# Surface-limited lifetime of a slab and its interpolation formula

## 1. Premises and conventions

I consider a homogeneous semiconductor slab of thickness $W$ that fills $-W/2\le x\le W/2$ and is unbounded in the other two directions. Every density depends on the coordinate $x$ and the time $t$ and is uniform along the faces. The equilibrium densities of electrons and holes are $n_0$ and $p_0$. A flux is a number of particles per unit area and time, counted positive toward increasing $x$. By a lifetime I mean the time in which an exponentially decaying density falls by the factor $e$.

My premises are the following.

1. **Quasi-neutrality.** Electrons and holes share one excess density $\Delta(x,t)$, so that $n=n_0+\Delta$ and $p=p_0+\Delta$. Deep levels store no excess charge.
2. **Transport.** Both carriers drift and diffuse with constant mobilities $\mu_n$ and $\mu_p$ at a uniform temperature $T$. They are non-degenerate and obey the Einstein relations $D_{n,p}=\mu_{n,p}k_BT/q$, where $q$ is the elementary charge.
3. **Open circuit.** No net current flows, so the electron and hole fluxes are equal at every $x$.
4. **Bulk recombination.** Pairs recombine at the rate $\Delta/\tau_b$ per unit volume, with a constant bulk lifetime $\tau_b$.
5. **Surface recombination.** Each face removes pairs at the rate $S\Delta$ per unit area, with $\Delta$ taken at that face. The velocity $S>0$ is constant and the same on both faces. Any surface space-charge layer counts as part of the face and has no thickness in the model.
6. **Linearity.** The diffusion coefficient $D$ of the pairs, which I derive in section 2, is constant during the decay.
7. **Initial state.** Generation stops at $t=0$. The profile at that moment is continuous, non-negative and not zero everywhere.

These premises are the range of validity of everything below. Within them, $W$, $D$, $S$ and $\tau_b$ may take any positive values.

## 2. One linear equation for the pairs

With $\mathcal E$ the electric field along $x$, premise 2 gives the two fluxes

$$\Gamma_n=-D_n\,\partial_x\Delta-\mu_n n\,\mathcal E,\qquad \Gamma_p=-D_p\,\partial_x\Delta+\mu_p p\,\mathcal E .$$

I set them equal, as premise 3 demands, and solve for the field:

$$\mathcal E=\frac{D_p-D_n}{\mu_n n+\mu_p p}\,\partial_x\Delta .$$

I put this field back into either flux and replace the mobilities by means of the Einstein relations. The common flux $\Gamma$ then has the form of a pure diffusion flux:

$$\Gamma=-D\,\partial_x\Delta,\qquad D=\frac{(n+p)\,D_nD_p}{nD_n+pD_p}. \tag{1}$$

For low injection in an n-type slab, $p/n\to0$ and $D\to D_p$. For high injection, $p/n\to1$ and $D\to2D_nD_p/(D_n+D_p)$. Neither limit contains $\Delta$, so premise 6 is met in either of them for as long as the density stays in that regime.

Conservation of pairs, with the loss of premise 4, reads $\partial_t\Delta=-\partial_x\Gamma-\Delta/\tau_b$. For constant $D$ it becomes

$$\partial_t\Delta=D\,\partial_x^2\Delta-\frac{\Delta}{\tau_b}. \tag{2}$$

The flux leaving the slab is $+\Gamma$ at the right face and $-\Gamma$ at the left face. Premise 5 equates each of them to $S\Delta$:

$$-D\,\partial_x\Delta=S\Delta\quad\text{at }x=\frac W2,\qquad +D\,\partial_x\Delta=S\Delta\quad\text{at }x=-\frac W2. \tag{3}$$

I denote the average of $\Delta$ over the thickness by $\bar\Delta(t)$. Integrating (2) across the slab, inserting (3) and dividing by $W$ gives the balance

$$\frac{d\bar\Delta}{dt}=-\frac{\bar\Delta}{\tau_b}-\frac SW\Big[\Delta(W/2,t)+\Delta(-W/2,t)\Big]. \tag{4}$$

The surface loss in (4) depends on the density at the faces. To turn it into a lifetime I therefore need the shape of the profile.

## 3. Scaling and separation of variables

I introduce a scaled coordinate, a diffusion time, a scaled time and a scaled surface velocity:

$$\xi=\frac{2x}{W},\qquad t_D=\frac{W^2}{4D},\qquad \theta=\frac{t}{t_D},\qquad \beta=\frac{SW}{2D}. \tag{5}$$

These definitions imply $t_D/\beta=W/(2S)$. Next I write $\Delta=e^{-t/\tau_b}\,u(\xi,\theta)$. The time derivative of the exponential cancels the bulk term in (2), and the exponential itself divides out of (3). What remains is

$$\partial_\theta u=\partial_\xi^2u,\qquad \partial_\xi u=\mp\beta u\quad\text{at }\xi=\pm1. \tag{6}$$

The bulk lifetime has dropped out, and $\beta$ is the single parameter left in the equation and its boundary conditions.

A product $u=\phi(\xi)\,e^{-\lambda\theta}$ solves (6) if

$$-\phi''=\lambda\phi,\qquad \phi'(\pm1)=\mp\beta\,\phi(\pm1). \tag{7}$$

This is a regular Sturm–Liouville problem on a finite interval with separated, real boundary conditions. By the Sturm–Liouville theorem its eigenvalues are real and simple and form a sequence that increases without bound. Its eigenfunctions, which I call modes, are orthogonal and complete among the square-integrable functions on $-1\le\xi\le1$.

To find the sign of $\lambda$, I multiply (7) by $\phi$, integrate by parts and use the boundary conditions:

$$\lambda\int_{-1}^{1}\phi^2\,d\xi=\int_{-1}^{1}\phi'^2\,d\xi+\beta\left[\phi(1)^2+\phi(-1)^2\right].$$

No term on the right is negative. If their sum were zero, $\phi$ would be constant and would vanish at the faces, so it would vanish everywhere. Hence every eigenvalue is positive and every mode decays.

Because both faces have the same $S$, the reflected function $\phi(-\xi)$ solves (7) with the same $\lambda$ as $\phi(\xi)$. The eigenvalues are simple, so the reflected function is a multiple of the original. Reflecting twice restores $\phi$, which makes the multiple $+1$ or $-1$. Each mode is thus even or odd.

## 4. The modes and their order

An even solution of (7) is $\phi=\cos z\xi$ with $\lambda=z^2$ and $z>0$. The condition at $\xi=1$ is $z\sin z=\beta\cos z$, and the one at $\xi=-1$ follows by symmetry. A zero of $\cos z$ cannot satisfy it, since the left side does not vanish there. I may therefore divide by $\cos z$:

$$z\tan z=\beta. \tag{8}$$

On each interval $k\pi<z<k\pi+\pi/2$, with $k=0,1,2,\dots$, the left side rises from $0$ to infinity. The rise is strict, because the derivative $\tan z+z/\cos^2z$ is positive there. On the intervals in between, the left side is negative and cannot equal $\beta$. So (8) has one root $z_k$ in each of the intervals $k\pi<z<k\pi+\pi/2$ and no other positive root.

An odd solution is $\phi=\sin y\xi$ with $\lambda=y^2$ and $y>0$. The condition at $\xi=1$ is $y\cos y=-\beta\sin y$, or

$$y\cot y=-\beta. \tag{9}$$

For $0<y\le\pi/2$ the left side is not negative, so no root lies there. Between $\pi/2$ and $\pi$ it falls from $0$ to minus infinity, strictly, since its derivative $(\sin y\cos y-y)/\sin^2y$ is negative. The smallest odd root $y_0$ lies in that interval. The first three modes are then ordered as

$$0<z_0<\frac\pi2<y_0<\pi<z_1. \tag{10}$$

The slowest mode is the even one, $\cos z_0\xi$. Since $z_0<\pi/2$, it is positive throughout the slab.

I return to physical variables with the wave number $a=2z_0/W$. The slowest mode is $\Delta\propto\cos(ax)\,e^{-t/\tau_{\rm eff}}$. Its decay rate is the sum of $1/\tau_b$, from the factor that I split off, and $z_0^2/t_D=Da^2$. I call the second contribution $1/\tau_s$, and $\tau_s$ the surface-limited lifetime. Dividing (8) by $W/2$ gives the equation for $a$, and I have the first result:

$$\boxed{\;\frac1{\tau_{\rm eff}}=\frac1{\tau_b}+\frac1{\tau_s},\qquad \frac1{\tau_s}=Da^2,\qquad a\tan\frac{aW}{2}=\frac SD,\qquad 0<a<\frac\pi W\;} \tag{11}$$

The restriction on $a$ selects the root $z_0$. In the scaled variables the same result reads

$$\tau_s=\frac{t_D}{z_0^2},\qquad z_0\tan z_0=\beta. \tag{12}$$

As $\beta$ runs from $0$ to infinity, $z_0$ rises continuously from $0$ to $\pi/2$. At fixed $W$ and $D$, the lifetime $\tau_s$ therefore falls strictly as $S$ grows.

## 5. The slowest mode governs the late decay

By completeness, $u$ is a sum over all modes, each with its own factor $e^{-\lambda\theta}$. By orthogonality the coefficient of the even mode $k$ is

$$c_k=\frac{\int_{-1}^{1}u(\xi,0)\cos z_k\xi\,d\xi}{\int_{-1}^{1}\cos^2z_k\xi\,d\xi}.$$

For $k=0$ the numerator integrates a positive function against a profile that is non-negative and not identically zero, by premise 7. Hence $c_0>0$: the slowest mode is present for every initial profile that I allow.

I measure the size of a function by the square root of the integral of its square. By orthogonality and (10), the sum of all the other modes is no larger than $e^{-y_0^2\theta}$ times the size of the initial profile. Relative to the slowest mode it dies out at least as fast as $e^{-(y_0^2-z_0^2)\theta}$. The late decay therefore has the time constant $\tau_{\rm eff}$ of (11), whatever the initial profile.

For a uniform initial density $\Delta_{\rm in}$ I can make this quantitative. The odd modes are then absent, and the integrals I need are

$$\int_{-1}^{1}\cos z\xi\,d\xi=\frac{2\sin z}{z},\qquad \int_{-1}^{1}\cos^2z\xi\,d\xi=1+\frac{\sin z\cos z}{z}.$$

They give $c_k=2\Delta_{\rm in}\sin z_k/(z_k+\sin z_k\cos z_k)$. The average of mode $k$ over the thickness is $\sin z_k/z_k$. From (8) I also have $\sin^2z_k=\beta^2/(z_k^2+\beta^2)$ and $\sin z_k\cos z_k=\beta z_k/(z_k^2+\beta^2)$. Combining these, I obtain

$$\frac{\bar\Delta(t)}{\Delta_{\rm in}}=e^{-t/\tau_b}\sum_{k=0}^\infty w_k\,e^{-z_k^2t/t_D},\qquad w_k=\frac{2\beta^2}{z_k^2\,(z_k^2+\beta^2+\beta)}. \tag{13}$$

Every weight $w_k$ is positive. Parseval's theorem, applied to the constant initial profile, shows that the weights add up to one. The terms with $k\ge1$ thus have the total weight $1-w_0$, and each of them decays at least as fast as the term $k=1$. Their share relative to the slowest term obeys

$$0<\frac{\bar\Delta(t)}{\Delta_{\rm in}\,w_0\,e^{-t/\tau_{\rm eff}}}-1\le\frac{1-w_0}{w_0}\,e^{-(z_1^2-z_0^2)\,t/t_D}. \tag{14}$$

## 6. Two limits and the interpolation formula

I insert $t_D=\beta W/(2S)$ and $\beta=z_0\tan z_0$ into (12) and find

$$\tau_s=\frac{W}{2S}\,\frac{\tan z_0}{z_0}. \tag{15}$$

The balance (4) gives a second route to this form. In the slowest mode, the density at a face divided by the average density is $\cos z_0/(\sin z_0/z_0)=z_0\cot z_0$. The surface term of (4) is then a loss rate $(2S/W)\,z_0\cot z_0$, which is the reciprocal of (15).

**Slow surfaces, $\beta\to0$.** Here $z_0\to0$ and $\tan z_0/z_0\to1$. The profile becomes flat, and the ratio of $\tau_s$ to $W/(2S)$ tends to one. This limiting time does not contain $D$. It is the number of pairs per unit area, $W\bar\Delta$, divided by the loss $2S\bar\Delta$ through the two faces.

**Fast surfaces, $\beta\to\infty$.** Here $z_0\to\pi/2$, and the ratio $z_0\cot z_0$ of face density to average density tends to zero. By (12), $\tau_s$ tends to $4t_D/\pi^2=W^2/(\pi^2D)$. This limiting time does not contain $S$, so diffusion to the faces sets the rate.

For finite positive $\beta$ I have both $\tan z_0>z_0$ and $z_0<\pi/2$, so $\tau_s$ exceeds each of the two limiting times. I define the interpolation formula as their sum:

$$\boxed{\;\tau_i=\frac{W}{2S}+\frac{W^2}{\pi^2D}=t_D\left(\frac1\beta+\frac4{\pi^2}\right)\;} \tag{16}$$

The second term divided by the first is $4\beta/\pi^2$. The first term therefore dominates as $\beta\to0$ and the second as $\beta\to\infty$, and $\tau_i/\tau_s$ tends to one in both limits.

## 7. The sign of the error

To compare (16) with (12) at intermediate $\beta$, I separate the term $W/(2S)$ from $\tau_s$. I define

$$g(z)=\frac1{z^2}-\frac{\cot z}{z}. \tag{17}$$

At the root, $\cot z_0/z_0=1/\beta$, so $1/z_0^2=1/\beta+g(z_0)$. Multiplication by $t_D$ turns (12) into

$$\tau_s=\frac{W}{2S}+\frac{W^2}{4D}\,g(z_0). \tag{18}$$

I have made no approximation in reaching (18). The interpolation formula is what results when $g(z_0)$ is replaced by the constant $4/\pi^2$.

The partial-fraction expansion of the cotangent, valid wherever $z$ is not an integer multiple of $\pi$, is

$$\cot z=\frac1z-\sum_{m=1}^\infty\frac{2z}{m^2\pi^2-z^2}.$$

Inserted into (17), it cancels the term $1/z^2$ and leaves

$$g(z)=\sum_{m=1}^\infty\frac{2}{m^2\pi^2-z^2}. \tag{19}$$

For $0\le z\le\pi/2$ every term of (19) is positive and increases with $z$, so $g$ increases strictly. At the lower end I use $\sum m^{-2}=\pi^2/6$. At the upper end the sum telescopes:

$$g(0)=\frac2{\pi^2}\sum_{m=1}^\infty\frac1{m^2}=\frac13,\qquad g\!\left(\frac\pi2\right)=\frac4{\pi^2}\sum_{m=1}^\infty\left(\frac1{2m-1}-\frac1{2m+1}\right)=\frac4{\pi^2}.$$

Since $z_0$ lies strictly between these ends, $1/3<g(z_0)<4/\pi^2$. With (18) this gives, for every finite positive $S$,

$$\frac{W}{2S}+\frac{W^2}{12D}<\tau_s<\frac{W}{2S}+\frac{W^2}{\pi^2D}. \tag{20}$$

The upper bound is $\tau_i$. The interpolation formula thus overestimates the surface-limited lifetime, because it uses the largest value that $g$ takes on the interval.

## 8. The size of the error

I measure the error relative to $\tau_s$, as $R-1$ with $R=\tau_i/\tau_s$. Dividing (16) by (12) and eliminating $\beta$ with (8), I get

$$R(z_0)=z_0\cot z_0+\frac{4z_0^2}{\pi^2}=1+z_0^2\left[\frac4{\pi^2}-g(z_0)\right]. \tag{21}$$

The thickness, the diffusion coefficient and the surface velocity enter through $z_0$ alone. The largest error over all slabs is therefore the maximum of one function on $0\le z\le\pi/2$. At both ends of this interval $R=1$: at $z=0$ the factor $z^2$ vanishes, and at $z=\pi/2$ the bracket does.

To show that there is a single maximum, I regard $R$ as a function of $v=z^2$ and insert (19):

$$R=1+\frac{4v}{\pi^2}-\sum_{m=1}^\infty\frac{2v}{m^2\pi^2-v},\qquad \frac{d^2R}{dv^2}=-\sum_{m=1}^\infty\frac{4m^2\pi^2}{(m^2\pi^2-v)^3}<0. \tag{22}$$

Differentiating term by term is allowed, because the series and its first two derivatives converge uniformly for $0\le v\le\pi^2/4$. So $R$ is strictly concave in $v$. A strictly concave differentiable function with equal end values has one stationary point in the interior, and that point is its maximum. Since $v$ increases with $z$, the same holds for $R$ as a function of $z$.

Setting the derivative of (21) to zero gives the equation for the position $z_*$ of the maximum:

$$\cot z_*-\frac{z_*}{\sin^2z_*}+\frac{8z_*}{\pi^2}=0,\qquad 0<z_*<\frac\pi2. \tag{23}$$

Its numerical root is $z_*$ = 1.148. This corresponds to $\beta_*=z_*\tan z_*$ = 2.55, and (21) gives $R_*=R(z_*)$ = 1.0506. My second result is

$$\boxed{\;\tau_s<\tau_i\le R_*\,\tau_s\;} \tag{24}$$

**The interpolation formula overestimates $\tau_s$ by at most 5.06 percent**, that is, by about 5 percent in the worst case. At $\beta_*$ the ratio $4\beta_*/\pi^2$ of the two terms of (16) is 1.03, so the error peaks where the two terms are nearly equal.

The scaled surface velocity $\beta$ runs along the logarithmic axis of the figure, where I plot the error $R-1$ of (21), with $z_0$ solved from (8) at each $\beta$. No other parameter enters, so the curve holds for every slab that meets my premises. The error is positive throughout, reaches its single maximum of 5.06 percent at $\beta_*$ = 2.55, and falls below the marked level of 1 percent toward both slow and fast surfaces.

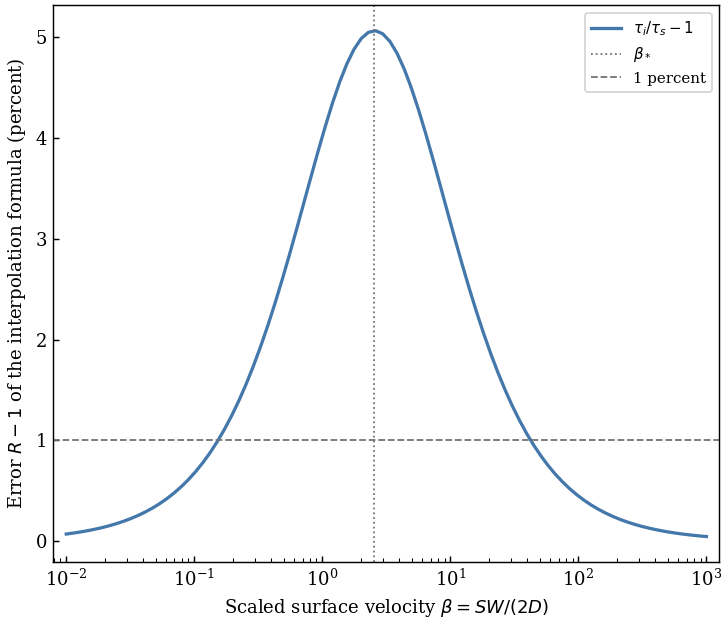

I can also find how the error vanishes at the two ends. For $\beta\to0$ I have $z_0^2/\beta\to1$ and $g\to1/3$, which I insert into the second form of (21). For $\beta\to\infty$, equation (8) gives $\beta\,(\pi/2-z_0)\to\pi/2$, and the slope of $R$ at $z=\pi/2$ is $4/\pi-\pi/2$. The two limits are

$$\lim_{\beta\to0}\frac{R-1}{\beta}=\frac4{\pi^2}-\frac13,\qquad \lim_{\beta\to\infty}\beta\,(R-1)=\frac{\pi^2}{4}-2.$$

Because $R$ rises to a single maximum and then falls, it crosses each level between $1$ and $R_*$ twice. Solving (21) for an error of 1 percent, I find that the error is below this level for $\beta$ < 0.153 and for $\beta$ > 42.5.

## 9. How the error passes into other quantities

**The effective lifetime.** Let $r=\tau_b/\tau_s$, so that (11) reads $1/\tau_{\rm eff}=(1+r)/\tau_b$. If I use $\tau_i=R\tau_s$ in place of $\tau_s$, I obtain an estimate $\tau_{{\rm eff},i}$ with

$$\frac{\tau_{{\rm eff},i}}{\tau_{\rm eff}}=\frac{1+r}{1+r/R}. \tag{25}$$

This ratio exceeds one because $R>1$. It is smaller than $R$ because $R\,(1+r/R)=R+r>1+r$. The bound (24) therefore carries over to the effective lifetime.

**A bulk lifetime inferred from the decay.** Suppose that I know $\tau_{\rm eff}$, $W$, $D$ and $S$, and infer the bulk lifetime from $1/\tau_{b,i}=1/\tau_{\rm eff}-1/\tau_i$. The right side equals $(1+r-r/R)/\tau_b$, so

$$\frac{\tau_{b,i}}{\tau_b}=\frac1{1+r\,(1-1/R)}. \tag{26}$$

The inferred value is too small. At fixed $\beta$ the ratio tends to zero as $r$ grows, so the bound (24) does not limit this error.

**A surface velocity inferred from $\tau_s$.** Suppose instead that I know $\tau_s$, $W$ and $D$, and solve (16) for the velocity $S_i$ that makes $\tau_i$ equal to $\tau_s$. Its scaled value $\beta_i$ satisfies $1/\beta_i=1/z_0^2-4/\pi^2$. Dividing $\beta_i$ by $\beta=z_0\tan z_0$ gives

$$\frac{S_i}{S}=\frac{z_0\cot z_0}{1-4z_0^2/\pi^2}=\prod_{m=1}^\infty\frac{1-z_0^2/[(m+\tfrac12)^2\pi^2]}{1-z_0^2/(m^2\pi^2)}. \tag{27}$$

The last form follows from Euler's products for the sine and the cosine, since the denominator $1-4z_0^2/\pi^2$ cancels the first factor of the cosine product. Each remaining factor has the form $(1-v/A)/(1-v/B)$ with $v=z_0^2$ and $A>B>v$. Its derivative with respect to $v$ is $(1/B-1/A)/(1-v/B)^2$, which is positive. So $S_i/S$ rises strictly with $\beta$, starting from one. By l'Hôpital's rule its limit at $z_0=\pi/2$ is $(\pi/2)/(4/\pi)=\pi^2/8$. The inferred velocity is too large, by less than 23.4 percent.

## 10. Numerical illustration: a free-standing 4H-SiC epilayer

I take a free-standing 4H-SiC epilayer of thickness $W$ = 200 µm with $S$ = 1000 cm/s on both faces. I assume a diffusion coefficient $D$ = 4 cm²/s and a bulk lifetime $\tau_b$ = 15 µs, and I let the initial density be uniform. Since $D$ and $\tau_b$ are assumed parameters, the results belong to this model layer and are not properties of 4H-SiC.

**The slowest mode.** The scales (5) are $t_D$ = 25.0 µs and $\beta$ = 2.50. The lowest root of (8) is $z_0$ = 1.142, so $a$ = 114.2 cm⁻¹. In this mode the density at a face is 0.522 times the average density. Equations (11), (16) and (20) give the following times.

| Quantity | Expression | Value in µs |
|---|---|---|
| Limit for slow surfaces | $W/(2S)$ | 10.00 |
| Limit for fast surfaces | $W^2/(\pi^2D)$ | 10.13 |
| Lower bound | $W/(2S)+W^2/(12D)$ | 18.33 |
| Surface-limited lifetime | $\tau_s=1/(Da^2)$ | 19.16 |
| Interpolation formula | $\tau_i$ | 20.13 |

The lifetime $\tau_s$ lies between the two bounds of (20). The interpolation formula overestimates it by 5.06 percent. The layer has a $\beta$ within 3 percent of $\beta_*$, so this error is close to the maximum in (24).

**The approach to a single exponential.** The next even root is $z_1$ = 3.732, with the surface decay time $t_D/z_1^2$ = 1.80 µs. By (13) the slowest mode carries the weight $w_0$ = 0.953. The right side of (14) falls to 1 percent at $t$ = 3.17 µs. From then on, the average density exceeds the single exponential $\Delta_{\rm in}w_0e^{-t/\tau_{\rm eff}}$ by less than 1 percent.

**The effective lifetime and the inferred parameters.** With the assumed bulk lifetime, $r$ = 0.783, and (11) gives $\tau_{\rm eff}$ = 8.41 µs. The interpolation formula gives 8.60 µs instead, which is 2.2 percent too long, in agreement with (25). Inferring the bulk lifetime from $\tau_{\rm eff}$ with the interpolation formula yields, by (26), 14.5 µs in place of 15 µs. Inferring the surface velocity from $\tau_s$ with the same formula yields, by (27), 1107 cm/s in place of 1000 cm/s, an excess of 10.7 percent.